Drift-limited capture cross-section of an attractive charged trap

A charged trap in a memory dielectric bends the paths of passing carriers and collects those that started within a certain area far upstream. When the carriers drift without diffusion in a uniform field of magnitude F, and the trap carries one elementary charge of the attractive sign, that area is

σ = q/(εF).

Here q is the positive elementary charge and ε is the absolute permittivity of the dielectric. The mobility does not appear. The derivation finds the carrier paths, separates those that end at the trap from those that pass it, and then confirms the area by a separate count of the captured carriers.

1. Premises and conventions

SI units are used, with ε = ε_r ε₀, where ε_r is the relative permittivity.

(a) The dielectric is homogeneous, isotropic and unbounded. The same ε describes its response to the trap charge at every distance.

(b) The trap is a fixed point at the origin. It is empty and has charge +q. The carriers are electrons of charge −q.

(c) The applied electric field inside the dielectric is uniform and has magnitude F. It points along −z, so that electrons far from the trap drift along +z. "Upstream" means large negative z, and "downstream" means positive z.

(d) An electron moves with the local drift velocity v = −μE, where E is the total electric field and μ > 0 is a constant mobility. Diffusion and inertia are left out of the model.

(e) The electrons are so dilute that they do not act on each other, and their charge does not alter E. Far upstream they have the uniform density n₀.

(f) An electron that reaches the origin is captured and does not return. The cross-section refers to the empty trap. For the steady-flow count, the trap is taken to be restored to its empty state after each capture.

The cross-section σ is defined as the number of captures per unit time divided by the incident particle flux. The incident flux is the number of electrons crossing a unit area per unit time far upstream, which is n₀μF.

The same equations hold for a hole and a trap of charge −q if the applied field is reversed, because both the sign of the carrier and the sign of each field then change.

2. The drift velocity near the trap

Let r be the distance from the trap, r̂ the outward radial unit vector and ẑ the unit vector along +z. Coulomb's law gives the trap field q r̂/(4πεr²). With the abbreviation

A = q/(4πε),

the total field is

E = −F ẑ + (A/r²) r̂.

Premise (d) then gives

v = μ[F ẑ − (A/r²) r̂].   (1)

The first term carries the electron downstream. The second pulls it towards the trap.

Let θ be the angle between the position vector and +z. Far upstream θ approaches π, and on the downstream axis θ = 0. The components of ẑ along the radial direction and along increasing θ are cos θ and −sin θ. Equation (1) therefore gives

dr/dt = μ(F cos θ − A/r²),   (2)

r dθ/dt = −μF sin θ.   (3)

There is no velocity component around the z axis, so each electron stays in a plane containing that axis. Equation (3) also shows that θ decreases steadily for an electron off the axis: the electron moves from the upstream side towards the downstream side.

3. The equation of a path

Off the axis, sin θ is nonzero and equation (2) may be divided by equation (3). The mobility cancels:

dr/dθ = −r(F cos θ − A/r²)/(F sin θ).

Multiplication by 2r turns the left side into the derivative of r²:

d(r²)/dθ = −2r² cos θ/sin θ + 2(A/F)/sin θ.

This is a linear first-order equation for r². Move the first term on the right to the left side and multiply by sin²θ:

sin²θ d(r²)/dθ + 2r² sin θ cos θ = 2(A/F) sin θ.

By the product rule, the left side is the derivative of r² sin²θ. The distance from the z axis is ρ = r sin θ, so

d(ρ²)/dθ = 2(A/F) sin θ.

Integration gives

ρ² = C − 2(A/F) cos θ,

where C is constant along a path. To fix C, let b be the distance from the axis that the path approaches far upstream. This is the impact parameter. There θ → π, cos θ → −1 and ρ → b, so b² = C + 2(A/F). Hence

ρ² = b² − 2(A/F)(1 + cos θ).   (4)

The term subtracted from b² grows from zero as the electron moves round the trap and θ falls. It measures how far the attraction has drawn the path towards the axis.

4. Which electrons reach the trap

The quantity 1 + cos θ lies between 0 and 2. The largest possible reduction of ρ² in equation (4) is therefore 4(A/F). This suggests the critical impact parameter

b_c = 2√(A/F) = √(q/(πεF)).   (5)

The two sides of this boundary have to be examined separately.

Case 1: b > b_c. Equation (4) gives

ρ² ≥ b² − b_c² > 0

at every point of the path. The electron keeps a positive distance from the axis and hence from the trap. It is not captured.

Case 2: 0 < b < b_c. Since 2(A/F) = b_c²/2, the right side of equation (4) becomes zero at an angle θ₀ given by

cos θ₀ = 2(b/b_c)² − 1.   (6)

The right side of equation (6) lies strictly between −1 and 1, so θ₀ lies strictly between 0 and π. At that angle ρ = 0 but sin θ₀ ≠ 0. Since r = ρ/sin θ, it follows that r = 0: the path runs into the trap.

It remains to show that the electron gets there in a finite time. Start the clock at some angle θ₁ between θ₀ and π. Let s be the smaller of sin θ₀ and sin θ₁. The sine has no interior minimum between 0 and π, so sin θ ≥ s > 0 on the whole interval from θ₀ to θ₁. Equation (4) gives ρ ≤ b, hence r ≤ b/s. Inserting both bounds into equation (3) gives

|dθ/dt| = μF sin θ/r ≥ μF s²/b.

The remaining time is thus at most (θ₁ − θ₀)b/(μF s²), which is finite. The electron is captured.

The cases b = 0 and b = b_c correspond to a point and a circle in the upstream plane. Both have zero area and do not affect the captured flux.

5. The cross-section

Far upstream, the captured electrons fill the disc b < b_c. The incident flux n₀μF is uniform over this disc, so the number of captures per unit time is

R = n₀μF πb_c².

Division by the incident flux and use of equation (5) give

σ = πb_c² = 4πA/F = q/(εF).   (7)

This is the stated result. The permittivity in equation (7) is absolute, and F is the field inside the dielectric.

6. The shape of the capture region

The boundary between captured and passing electrons follows from equation (4) with b = b_c:

ρ² = b_c²[1 − (1 + cos θ)/2] = b_c² sin²(θ/2).

Since r = ρ/sin θ and sin θ = 2 sin(θ/2) cos(θ/2), the boundary is

r = b_c/[2 cos(θ/2)].   (8)

On the downstream axis θ = 0, and the boundary closes at

r_s = b_c/2 = √(A/F).   (9)

Equation (1) gives the meaning of this point. On the positive z axis the velocity is μ(F − A/z²), which is zero at z = r_s. Closer to the trap the attraction wins and an electron on the axis moves back towards the trap. Farther away the applied field wins and the electron moves downstream.

In the plane through the trap, θ = π/2 and the boundary has radius b_c/√2. Its area there is σ/2. In this plane the trap field has no z component, so electrons cross it with the z velocity μF. Section 7 shows that their density is still n₀. The number crossing the plane inside the boundary per unit time is therefore n₀μFσ/2, half the capture rate. These electrons pass the trap and are then drawn back to it from the downstream side.

The plot below shows the area πρ² enclosed by a ring of paths with the same impact parameter b, in units of σ, against the position z/b_c along the drift direction. For the boundary b = b_c, this area falls to σ/2 in the plane of the trap and reaches zero at z = r_s. The rings with b > b_c also shrink as they pass the trap, but their area stays above zero.

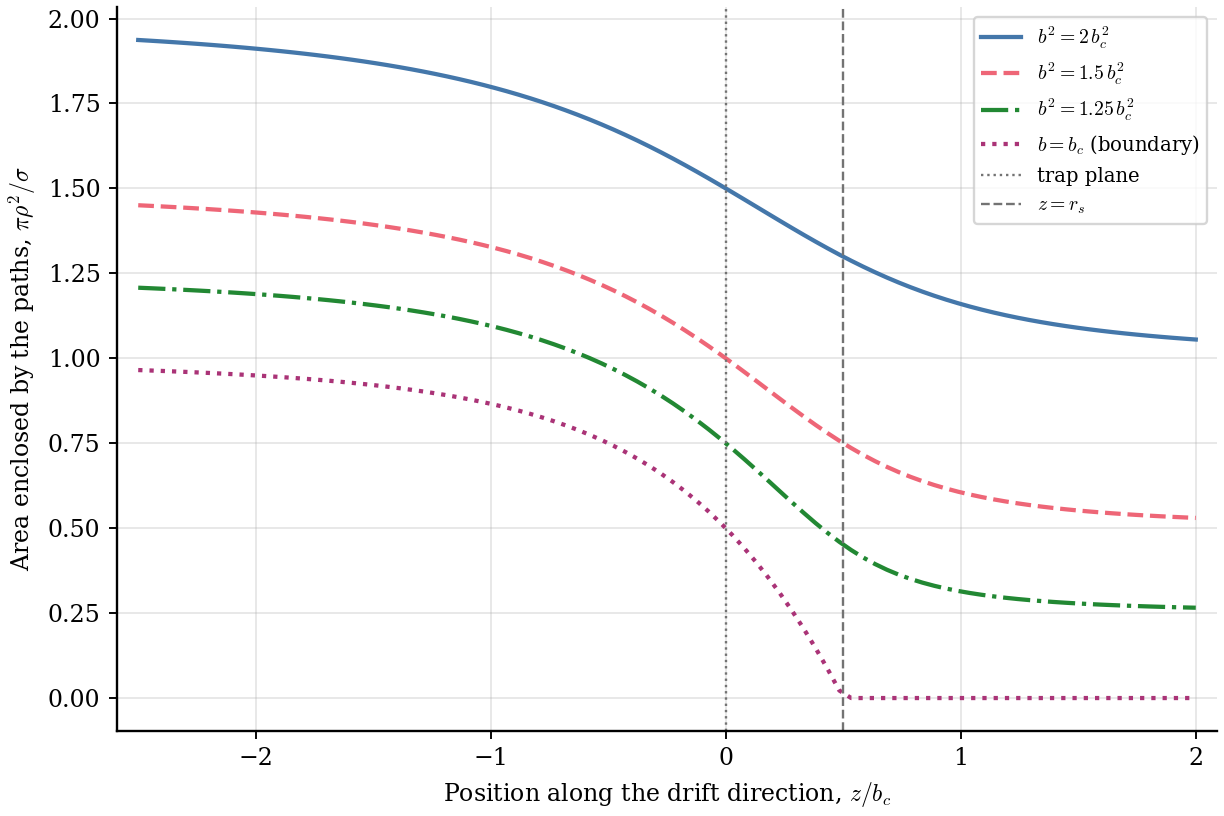

Equation (6) gives the same division. Arrival from the downstream side means cos θ₀ > 0, or b² > b_c²/2. Such electrons occupy half the area of the upstream disc. More generally, equal upstream areas correspond to equal intervals of b², and equation (6) maps these to equal intervals of cos θ₀. Equal intervals of cos θ₀ cover equal solid angles, so the captured electrons arrive evenly from all directions.

7. A second count, made at the trap

The cross-section can also be found by counting electrons at a sphere around the trap. This needs their density near the trap.

For r > 0, the divergence of the velocity in spherical coordinates is

∇·v = (1/r²) ∂(r²v_r)/∂r + [1/(r sin θ)] ∂(sin θ v_θ)/∂θ,

with v_r = μ(F cos θ − A/r²) and v_θ = −μF sin θ. The first term is 2(μF/r) cos θ, because r² multiplied by A/r² is constant. The second is −2(μF/r) cos θ. Their sum is zero.

Conservation of electrons in steady flow requires ∇·(nv) = 0 for r > 0. With ∇·v = 0 this reduces to v·∇n = 0, so the density n is constant along each path.

Every point off the axis lies on a path from far upstream. To see this, follow the motion backwards from such a point. The angle θ then increases towards π, while equation (4) makes ρ increase towards a positive value b. Since sin θ tends to zero, r = ρ/sin θ grows without limit. The density at the point is therefore the upstream density n₀. The axis has zero area on a sphere and does not contribute to the flux.

Now take a sphere of any radius a around the trap. The inward velocity through its surface is −v_r = μ(A/a² − F cos θ), and a ring between θ and θ + dθ has area 2πa² sin θ dθ. In steady flow, the net number entering per unit time equals the number captured:

R = n₀μ ∫ from 0 to π of (A/a² − F cos θ) 2πa² sin θ dθ.

The integral of sin θ is 2, and the integral of sin θ cos θ is 0. The uniform field brings as many electrons in on one side as it takes out on the other. Thus

R = 4πn₀μA = n₀μq/ε.   (10)

The radius a has cancelled. Division by n₀μF gives q/(εF), in agreement with equation (7).

8. What depends on mobility

Equations (7) and (10) separate two quantities that are easily confused. The capture rate at fixed density n₀ is proportional to μ, because faster electrons arrive more often. The incident flux is proportional to μ as well. Their ratio σ is independent of μ.

The geometry of the paths shows the same thing. Suppose μ is replaced by a positive function of position that stays above some value μ_min > 0. The function cancels when equation (2) is divided by equation (3), so every path keeps its shape. The bound on the travel time in section 4 remains valid with μ replaced by μ_min. The upstream disc that feeds the trap is therefore unchanged. What changes is the time the electrons take to travel along their paths.

For a device calculation it is useful to replace the density by the magnitude J of the upstream electron current density. Since J = qn₀μF, the incident particle flux is J/q, and

R = σJ/q = J/(εF).   (11)

If J and F are known, the capture rate of an empty trap follows without a separate value of the mobility. For independent arrivals at a constant average rate, the mean waiting time until the first capture is

τ = 1/R = εF/J.   (12)

At fixed J, doubling F halves σ and doubles τ. At fixed n₀ and μ, by contrast, equation (10) gives a rate independent of F: the smaller cross-section is offset by the larger incident flux.

9. Numerical illustration: a trap in a model HfO₂ layer

Consider a model HfO₂ layer with an assumed relative permittivity of 20. The field inside it is 2 × 10⁶ V/cm, and the trap is an empty centre of charge +q that attracts electrons. The premises of section 1 are applied to this model.

The absolute permittivity is ε = ε_r ε₀ = 1.77 × 10⁻¹⁰ F/m. Equation (7) gives

σ = q/(εF) = 4.52 × 10⁻¹⁴ cm² = 4.52 nm².

The corresponding upstream disc has the radius

b_c = √(σ/π) = 1.20 nm,

and the point of zero velocity lies downstream of the trap at

r_s = b_c/2 = 0.600 nm.

For an assumed electron current density of 10⁻⁶ A/cm², equation (12) gives a mean waiting time of

τ = εF/J = 3.54 s

for the empty trap. During this time the number of electrons passing through a unit area far upstream is 1/σ = 2.21 × 10¹³ cm⁻², which corresponds to one electron on average through the capture area σ.